When a diode is forward biased, its current density $J$ grows almost exponentially with the bias $V$. The ideality factor $m=\mathrm{d}(V/V_T)/\mathrm{d}\ln J$, with $V_T=kT/q$, tells how steeply: the larger $m$, the slower the growth. Carriers that diffuse across the junction and recombine beyond it give $m=1$. For recombination at midgap traps inside the depletion region, a simple formula is

$$\frac1m\simeq\frac12+\frac{1}{2(v_{\rm bi}-V/V_T-2)},$$

where $v_{\rm bi}$ is the built-in potential in units of $V_T$. The half appears because the bias is shared equally between the electron and hole densities where recombination is fastest. The small second term appears because forward bias weakens the field and so widens the recombining layer. The figure tests both slopes on a model diode, a symmetric abrupt junction at 300 K with carrier lifetimes of 10 ns.

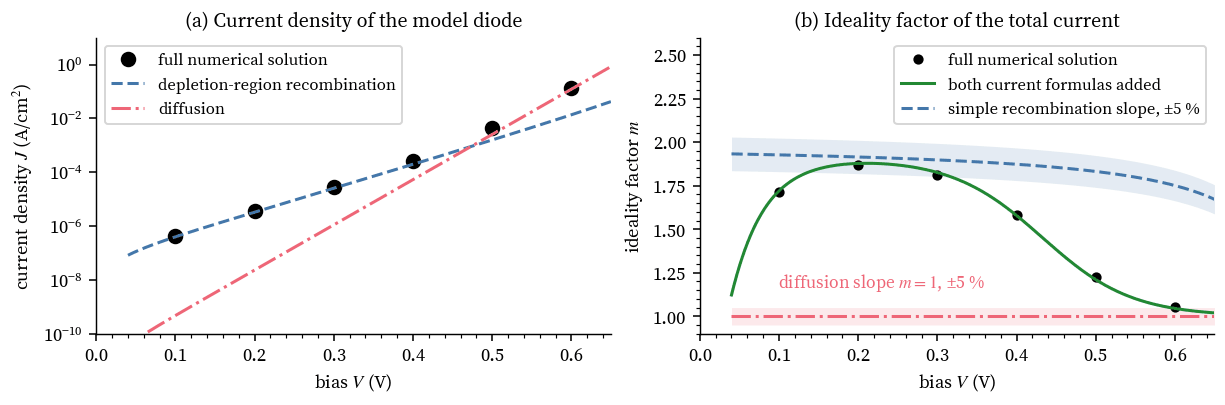

In panel (b), follow the green curve through the blue band. It is inside from about 0.14 V to 0.32 V, and in this range the recombination formula gives the slope of the total current to within 5 %. The salmon band takes over only near 0.6 V. Between the two ranges, neither simple slope will do.

How much diffusion does it take to spoil the recombination formula? Slopes of added currents combine through $1/m$, each weighted by its share of the current. Near the upper end of the first range the blue line is at about 1.90, so $1/m=0.526$. A value 5 % lower in $m$ means $1/m=0.554$. The diffusion share $s$ must then satisfy

$$0.526+s\,(1-0.526)=0.554,\qquad s\approx0.06.$$

A current still some sixteen times smaller than its partner is enough. In panel (a), the two lines are then more than a decade apart.

The same rule explains the middle of the descent. Find the bias at which the two lines in (a) cross, and go to that bias in (b). The shares are equal there, and the blue line is near 1.85, so $1/m\approx(0.54+1)/2=0.77$ and $m\approx1.30$. Check this against the green curve.

The lower limit has another origin, since diffusion is negligible there. At such small bias, thermal emission from the traps still offsets part of the capture, and the net current has not yet settled into its simple exponential growth.

The limits in volts belong to this diode. Longer lifetimes, for example, weaken recombination more than diffusion and pull the upper limit of the first range down. The model also leaves out series resistance, high injection and any effect of the field on the lifetimes, each of which can change the slope of a real device.